\section*{Bow of a wafer lapped on one face}

\paragraph{Question.}
A wafer of diameter $D=100$~mm and thickness $t=500~\mu$m is lapped on its top face. How does its bow respond if it is thinner, wider, stiffer, lightly etched, or lapped on the back too? In place of a GaAs wafer I take an isotropic model with assumed Young's modulus $E=90$~GPa and Poisson ratio $\nu=0.3$; all results are the model's.

\paragraph{The relation I need.}
I assume linear elasticity, a free wafer without gravity, $t\ll D$, and deflections small against $t$. The damaged layers are laterally uniform and much thinner than $t$. They carry fixed equibiaxial resultants (stress integrated over depth), $S_1$ on top and $S_2$ on the back, positive in compression. The bow $b$ is the height of the centre above the rim.

With $z$ measured upward from the midplane and deflection $w=-\kappa r^2/2$ at radius $r$, the in-plane strain is $\varepsilon=\varepsilon_0+\kappa z$. Plane stress gives the energy density $M\varepsilon^2$, with $M=E/(1-\nu)$, and each layer adds $-2S_i\,\varepsilon(\pm t/2)$ per area. With $\Delta S=S_1-S_2$, the energy per area is
\begin{equation}
U=M\left(t\varepsilon_0^2+\frac{t^3\kappa^2}{12}\right)-2(S_1+S_2)\varepsilon_0-\Delta S\,t\kappa .
\end{equation}
Minimising gives $\varepsilon_0=(S_1+S_2)/(Mt)$ and $\kappa=6\Delta S/(Mt^2)$, hence
\begin{equation}\label{eq:bow}
b=\frac{\kappa D^2}{8}=\frac{3(1-\nu)\,\Delta S\,D^2}{4Et^2}.
\end{equation}
Compression on top alone makes that face convex.

I let the compressive stress fall linearly from an assumed $\sigma_0=50$~MPa at the surface to zero at an assumed depth $d=2~\mu$m. An etch that removes a depth $x\le d$ and leaves the deeper stress unchanged gives
\begin{equation}\label{eq:etch}
S_1(x)=\int_x^d\sigma_0\left(1-\frac{s}{d}\right)ds=\frac{\sigma_0(d-x)^2}{2d}.
\end{equation}
My reference wafer has $x=0$, $S_2=0$ and bow $b_0$.

\paragraph{Reasoning first.}
I make one change at a time.
\begin{enumerate}
\item Thinner, with the same damage. The bending moment falls as $t$ but the stiffness as $t^3$, so the bow grows: by $(5/4)^2$ at $4/5$ of the thickness.
\item Wider. The curvature stays, but the rim lies farther out: $3/2$ of the diameter gives $9/4$ of the bow.
\item Stiffer, at fixed $\nu$ and $\Delta S$. The same moment bends less: $4/3$ of the modulus gives $3/4$ of the bow.
\item Etched to half the damage depth. The more strongly stressed half goes, so a quarter of the bow remains; $t$ is unchanged to leading order in $d/t$.
\item Back lapped too, at the same final thickness and $\sigma_0$. Equal depths cancel the bow. An assumed back depth $3d/2$ gives $\Delta S=-S_1/2$: the bow halves and reverses, leaving the top concave.
\end{enumerate}

\paragraph{Calculation.}
Equations~\eqref{eq:bow} and~\eqref{eq:etch} give:
\begin{center}
\begin{tabular}{lrrr}
\hline
Case & $\Delta S$ (N/m) & $b$ ($\mu$m) & $b/b_0$\\
\hline
Reference & $50$ & $11.7$ & $1$\\
$t=400~\mu$m & $50$ & $18.2$ & $1.56$\\
$D=150$~mm & $50$ & $26.2$ & $2.25$\\
$E=120$~GPa (assumed) & $50$ & $8.75$ & $0.750$\\
Etch, $x=1~\mu$m & $12.5$ & $2.92$ & $0.250$\\
Back damage $3~\mu$m deep & $-25$ & $-5.83$ & $-0.500$\\
\hline
\end{tabular}
\end{center}
Each sign and factor matches my prediction. The largest $|b|/t$, that of the wider wafer, is $0.052$, consistent with the small-deflection premise. Since geometry enters Eq.~\eqref{eq:bow} through $D/t$, I restore the reference bow at $150$~mm by raising the thickness to $750~\mu$m.

The plot below shows the bow from Eq.~\eqref{eq:bow} against thickness for the reference wafer ($D=100$~mm, $E=90$~GPa, $\Delta S=50$~N/m) and for the wider, stiffer, etched and back-lapped wafers of the table, each with its damage held fixed. Every curve falls in magnitude as $1/t^2$, so the ratios between them are the same at any thickness, and the back-lapped wafer stays concave on top. The curve of the wider wafer crosses the level $b_0=11.7~\mu$m at $t=750~\mu$m, where $D/t$ has its reference value again.

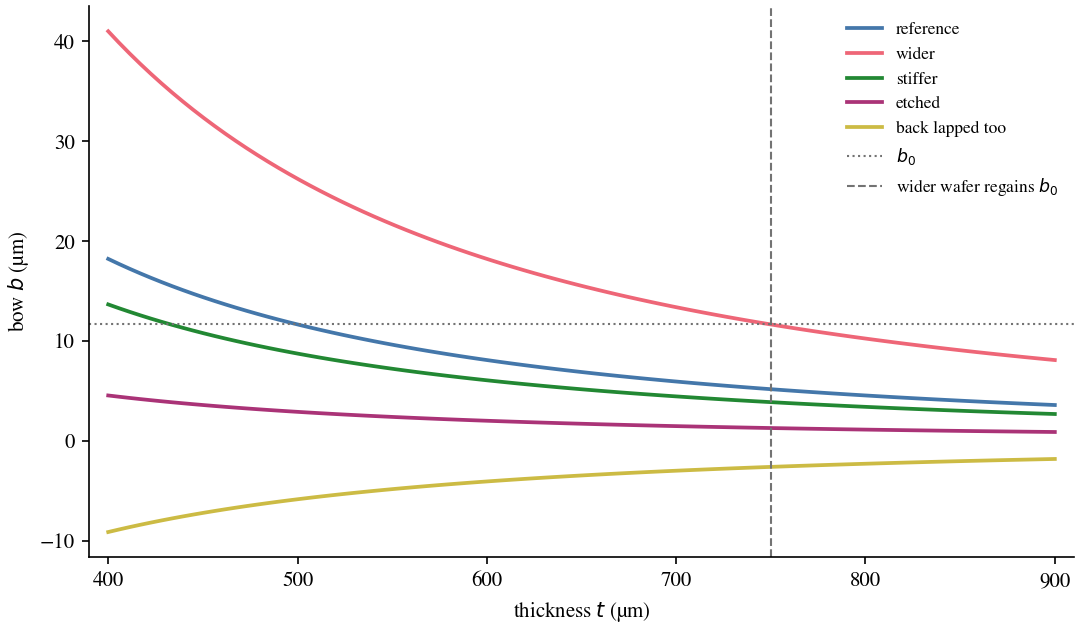

